\section{The sextic centrifugal distortion constant of a diatomic molecule}

The sextic constant $H_e$ is the coefficient of $[J(J+1)]^3$ in the rotational energy of a diatomic molecule, taken without the contribution of vibration. It depends on the cubic anharmonicity of the bond and changes sign at a definite value of it. The derivation expresses $H_e$ first through the potential and then through the constants $B_e$, $\omega_e$ and $\alpha_e$.

\subsection{Premises and conventions}

The nuclei move in one isolated electronic state without electronic orbital or spin angular momentum, and the Born--Oppenheimer approximation holds. The reduced mass is $\mu$, the internuclear distance is $r$, and the potential has a minimum at $r_e$. All energies are divided by $hc$ and so are wavenumbers. Write
\begin{equation}
X=J(J+1),\qquad \xi=\frac{r-r_e}{r_e},\qquad B_e=\frac{\hbar^2}{2\mu r_e^2\,hc}.
\end{equation}
For the radial function $\varphi$, defined as $r$ times the radial part of the wavefunction, the Schr\"odinger equation reads
\begin{equation}
-B_e\frac{d^2\varphi}{d\xi^2}+U(\xi,X)\,\varphi=E\varphi,\qquad
U(\xi,X)=V(\xi)+\frac{B_eX}{(1+\xi)^2}.
\label{eq:radial}
\end{equation}
The second term of $U$ is the rotational energy at fixed distance. The potential is analytic near its minimum, with the expansion
\begin{equation}
V(\xi)=A\,\xi^2\left(1+a_1\xi+a_2\xi^2+\dots\right),\qquad A>0.
\label{eq:dunham}
\end{equation}
The number $a_1$ measures the cubic anharmonicity.

Vibration is treated as harmonic motion about the minimum of $U$ at each $J$. The term values are then
\begin{equation}
E(v,J)=E_0(X)+\left(v+\tfrac12\right)\Omega(X),
\label{eq:levels}
\end{equation}
where $E_0(X)$ is the value of $U$ at its minimum and $\Omega(X)$ is the harmonic wavenumber there. The constants are defined by the expansions in $X$, which is treated as a continuous variable:
\begin{align}
E_0(X)&=B_eX-D_eX^2+H_eX^3+O(X^4),\label{eq:defH}\\
\Omega(X)&=\omega_e-\alpha_eX+O(X^2).\label{eq:defalpha}
\end{align}
With these signs, a positive $D_e$ lowers the levels and a positive $H_e$ raises them.

The minimum near $\xi=0$ exists for small $X$ and depends analytically on $X$. This follows from the implicit function theorem, because $\partial U/\partial\xi$ vanishes at $\xi=0$, $X=0$, while $\partial^2U/\partial\xi^2$ is twice $A$ and hence nonzero there. The expansions \eqref{eq:defH} and \eqref{eq:defalpha} are therefore well defined.

\subsection{A coordinate in which the rotational energy is linear}

The rotational term in $U$ is proportional to $(1+\xi)^{-2}$. Let
\begin{equation}
y=1-\frac{1}{(1+\xi)^2}=1-\frac{r_e^2}{r^2}.
\end{equation}
This variable vanishes at $r_e$ and increases with $r$, so it can replace $\xi$ in the search for the minimum. The value of a function at its minimum does not depend on the coordinate used to label the points. The rotational term becomes
\begin{equation}
\frac{B_eX}{(1+\xi)^2}=B_eX(1-y),
\end{equation}
which is linear in $y$. The whole nonlinearity of the problem now lies in the potential.

To express $V$ through $y$, invert the definition and expand:
\begin{equation}
\xi=(1-y)^{-1/2}-1=\frac{y}{2}+\frac{3y^2}{8}+O(y^3).
\label{eq:inverse}
\end{equation}
The powers needed are
\begin{equation}
\xi^2=\frac{y^2}{4}+\frac{3y^3}{8}+O(y^4),\qquad
\xi^3=\frac{y^3}{8}+O(y^4),\qquad
\xi^4=O(y^4).
\end{equation}
Insertion into \eqref{eq:dunham} gives
\begin{equation}
V=A\left[\frac{y^2}{4}+\frac{3+a_1}{8}\,y^3\right]+O(y^4).
\label{eq:Vy}
\end{equation}
The 3 in the combination $3+a_1$ comes from the change of coordinate, that is, from the curvature of the rotational energy as a function of distance. The coefficient $a_2$ first enters at order $y^4$.

\subsection{The energy at the minimum}

Introduce the dimensionless parameter
\begin{equation}
\eta=\frac{B_eX}{A}.
\end{equation}
The effective potential is then
\begin{equation}
U=B_eX-A\eta y+\frac{A}{4}y^2+\frac{A(3+a_1)}{8}y^3+O(y^4).
\end{equation}
Completing the square in the linear and quadratic terms yields
\begin{equation}
U=B_eX-A\eta^2+\frac{A}{4}(y-2\eta)^2+\frac{A(3+a_1)}{8}y^3+O(y^4).
\label{eq:square}
\end{equation}
At the minimum $y=y_*$ the derivative with respect to $y$ vanishes:
\begin{equation}
\frac{A}{2}(y_*-2\eta)+\frac{3A(3+a_1)}{8}y_*^2+O(y_*^3)=0.
\end{equation}
To lowest order $y_*=2\eta$. Putting this into the quadratic term gives the next order,
\begin{equation}
y_*=2\eta-3(3+a_1)\eta^2+O(\eta^3).
\label{eq:ystar}
\end{equation}
The deviation $y_*-2\eta$ is of order $\eta^2$, so the square in \eqref{eq:square} is of order $\eta^4$ and does not contribute to the cubic coefficient. In the last explicit term, $y_*^3=8\eta^3+O(\eta^4)$. Hence
\begin{equation}
E_0=B_eX-A\eta^2+(3+a_1)A\eta^3+O(\eta^4).
\label{eq:E0eta}
\end{equation}

A second route confirms the cubic coefficient. Since $\partial U/\partial y=0$ at the minimum, the total derivative of $E_0$ with respect to $X$ equals the partial derivative of $U$ at fixed $y$:
\begin{equation}
\frac{dE_0}{dX}=B_e(1-y_*)=B_e\left[1-2\eta+3(3+a_1)\eta^2+O(\eta^3)\right].
\label{eq:envelope}
\end{equation}
Integration from $X=0$, where $E_0=0$, with $\eta=B_eX/A$ reproduces \eqref{eq:E0eta}. This route uses the second-order displacement \eqref{eq:ystar}, which dropped out of the first.

\subsection{Elimination of the force constant}

An equation of the form \eqref{eq:radial} with potential $\tfrac12K(\xi-\xi_*)^2$ is that of a harmonic oscillator. Comparison with the standard form $-\tfrac12(\hbar^2/M)\,d^2/dx^2+\tfrac12Kx^2$, whose levels are $\hbar\sqrt{K/M}\,(v+\tfrac12)$, gives $\hbar^2/M=2B_e$, so that
\begin{equation}
\Omega=\sqrt{2B_eK}.
\label{eq:Omega}
\end{equation}
For $X=0$ the curvature $K$ is twice $A$. Therefore
\begin{equation}
\omega_e=2\sqrt{AB_e},\qquad A=\frac{\omega_e^2}{4B_e},\qquad \eta=\frac{4B_e^2}{\omega_e^2}\,X.
\label{eq:A}
\end{equation}
With these relations the quadratic and cubic terms of \eqref{eq:E0eta} become
\begin{equation}
A\eta^2=\frac{B_e^2X^2}{A}=\frac{4B_e^3}{\omega_e^2}X^2,\qquad
A\eta^3=\frac{B_e^3X^3}{A^2}=\frac{16B_e^5}{\omega_e^4}X^3.
\end{equation}
Comparison with \eqref{eq:defH} gives
\begin{equation}
D_e=\frac{4B_e^3}{\omega_e^2},\qquad
H_e=\frac{16B_e^5}{\omega_e^4}\,(3+a_1).
\label{eq:H1}
\end{equation}
The quartic constant $D_e$ contains the force constant but no anharmonicity. The sextic constant is the first coefficient of $E_0$ in which $a_1$ appears.

\subsection{Elimination of the cubic anharmonicity}

The coefficient $a_1$ follows from the change of the vibrational wavenumber with rotation. By \eqref{eq:inverse} and \eqref{eq:ystar}, the minimum lies at
\begin{equation}
\xi_*=\eta+O(\eta^2).
\end{equation}
The curvature of $U$ with respect to $\xi$ is
\begin{equation}
\frac{\partial^2U}{\partial\xi^2}=A\left(2+6a_1\xi+\dots\right)+\frac{6B_eX}{(1+\xi)^4}.
\end{equation}
At $\xi_*$, with $B_eX=A\eta$, this becomes
\begin{equation}
K=A\left[2+6(1+a_1)\eta\right]+O(\eta^2).
\end{equation}
The part with $a_1$ comes from the displacement along the anharmonic potential, and the other part is the curvature of the rotational energy. The square root in \eqref{eq:Omega} halves the relative change:
\begin{equation}
\Omega=\omega_e\left[1+\tfrac32(1+a_1)\eta\right]+O(\eta^2)
=\omega_e+\frac{6B_e^2(1+a_1)}{\omega_e}X+O(X^2).
\end{equation}
From the definition \eqref{eq:defalpha},
\begin{equation}
\alpha_e=-\frac{6B_e^2}{\omega_e}(1+a_1),\qquad
a_1=-1-\frac{\alpha_e\omega_e}{6B_e^2}.
\label{eq:alpha}
\end{equation}
The combination in \eqref{eq:H1} is then
\begin{equation}
3+a_1=2-\frac{\alpha_e\omega_e}{6B_e^2}=\frac{12B_e^2-\alpha_e\omega_e}{6B_e^2}.
\end{equation}
Substitution, followed by $4B_e^3=D_e\omega_e^2$, gives the result
\begin{equation}
\boxed{\,H_e=\frac{16B_e^5}{\omega_e^4}(3+a_1)
=\frac{8B_e^3}{3\omega_e^4}\left(12B_e^2-\alpha_e\omega_e\right)
=\frac{2D_e}{3\omega_e^2}\left(12B_e^2-\alpha_e\omega_e\right).}
\label{eq:H2}
\end{equation}
It holds under the premises stated: an analytic potential, one isolated electronic state without electronic angular momentum, and harmonic vibration about the minimum of the effective potential.

\subsection{The sign of the constant}

Since $B_e$ and $\omega_e$ are positive, \eqref{eq:H2} implies
\begin{equation}
H_e>0\iff a_1>-3\iff \alpha_e<\frac{12B_e^2}{\omega_e}.
\end{equation}
Equation \eqref{eq:ystar} shows what the sign means. For $a_1>-3$ the variable $y_*$ grows more slowly than in proportion to $X$, and the quartic term overstates the lowering of the energy; a positive sextic term corrects this. For $a_1<-3$ the potential softens so fast on stretching that $y_*$ grows more than in proportion to $X$, and the sextic term lowers the energy further.

Two potentials with closed minima test the formula. The first is
\begin{equation}
V=A\left(\frac{\xi}{1+\xi}\right)^2=A\xi^2(1-2\xi+\dots),\qquad a_1=-2.
\end{equation}
With $u=1/(1+\xi)$ the effective potential is $A(1-u)^2+B_eXu^2$. Its minimum lies at $u=A/(A+B_eX)$ and has the value
\begin{equation}
E_0=\frac{AB_eX}{A+B_eX}=B_eX-\frac{B_e^2X^2}{A}+\frac{B_e^3X^3}{A^2}-\dots
\end{equation}
The cubic coefficient is $B_e^3/A^2$, in agreement with $3+a_1=1$.

The second potential lies at the change of sign:
\begin{equation}
V=\frac{A}{4}\left[1-\frac{1}{(1+\xi)^2}\right]^2=\frac{A}{4}y^2=A\xi^2(1-3\xi+\dots),\qquad a_1=-3.
\end{equation}
Here $U=B_eX(1-y)+Ay^2/4$ is a parabola in $y$. For $2B_eX<A$ its minimum $y_*=2\eta$ is less than 1 and corresponds to a finite distance. The energy there is
\begin{equation}
E_0=B_eX-\frac{B_e^2X^2}{A},
\end{equation}
so the sextic coefficient and all higher ones vanish for this potential.

The test of \eqref{eq:E0eta} on these two potentials is plotted as $E_0/A$ against $\eta$, with $a_1=-2$ and $a_1=-3$. The curve for $a_1=-3$ is also the expansion through the quartic term for both potentials, and the closed form for $a_1=-2$ rises above it, as the positive sextic constant requires. The expansion through the sextic term follows this closed form at small $\eta$ and overestimates it at larger $\eta$.

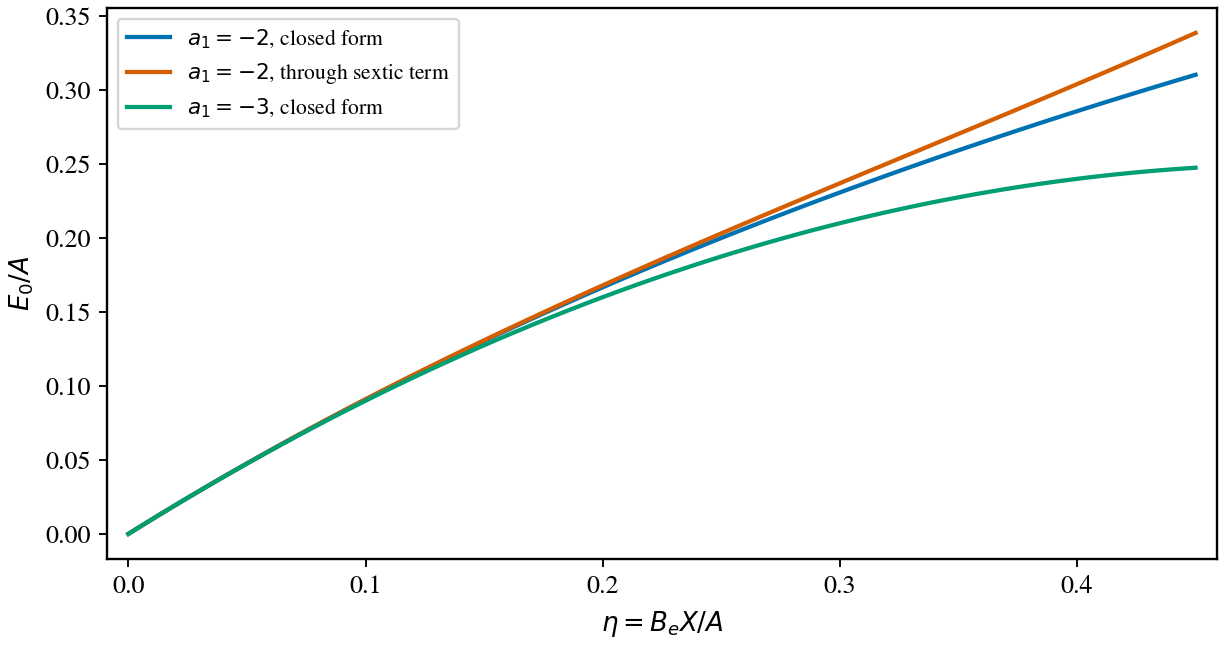

\subsection{The shift of a rotational line}

For a molecule with a permanent electric dipole moment, pure rotational absorption obeys $J\to J+1$ at fixed $v$. Let $m=J+1$. The upper level has $X=m(m+1)$ and the lower one $X=m(m-1)$. These values differ by twice $m$. The differences of the second and third powers of $X$ are
\begin{align}
m^2\left[(m+1)^2-(m-1)^2\right]&=4m^3,\\
m^3\left[(m+1)^3-(m-1)^3\right]&=m^3(6m^2+2).
\end{align}
Through sextic order, $E_0$ therefore contributes to the line position
\begin{equation}
\tilde\nu_0(m)=2B_em-4D_em^3+H_em^3(6m^2+2).
\label{eq:line}
\end{equation}
The vibrational term $(v+\tfrac12)\Omega(X)$ of \eqref{eq:levels} makes a separate contribution, which is not included in $\tilde\nu_0$.

\subsection{Numerical illustration: far-infrared line of a model process gas}

Consider a model process gas for plasma etching whose molecules are polar diatomic hydrides. Its assumed constants are $B_e=10\ \mathrm{cm^{-1}}$, $\omega_e=3000\ \mathrm{cm^{-1}}$ and $\alpha_e=0.3\ \mathrm{cm^{-1}}$. The results below belong to this model.

Equation \eqref{eq:alpha} gives $a_1=-2.50$. The sign of $H_e$ would change at $\alpha_e=12B_e^2/\omega_e=0.400\ \mathrm{cm^{-1}}$. The assumed $\alpha_e$ lies below this value, so $H_e$ is positive. From \eqref{eq:H1} and \eqref{eq:H2},
\begin{equation}
D_e=4.44 \times 10^{-4}\ \mathrm{cm^{-1}},\qquad H_e=9.88 \times 10^{-9}\ \mathrm{cm^{-1}}.
\end{equation}

For the far-infrared line $J=14\to15$, that is $m=15$, the three terms of \eqref{eq:line} are
\begin{align}
2B_em&=300.000\ \mathrm{cm^{-1}},\\
-4D_em^3&=-6.000\ \mathrm{cm^{-1}},\\
H_em^3(6m^2+2)&=0.045\ \mathrm{cm^{-1}}.
\end{align}
Their sum is $\tilde\nu_0=294.045\ \mathrm{cm^{-1}}$. The sextic term moves the line to higher wavenumber, against the quartic term.

The difference in \eqref{eq:H2} also fixes how an error of $\alpha_e$ passes into $H_e$. At fixed $B_e$ and $\omega_e$,
\begin{equation}
\frac{\alpha_e}{H_e}\frac{\partial H_e}{\partial\alpha_e}
=-\frac{\alpha_e\omega_e}{12B_e^2-\alpha_e\omega_e}=-3.
\end{equation}
A small relative error of $\alpha_e$ is thus multiplied by this factor in the sextic constant and in the sextic shift of the line.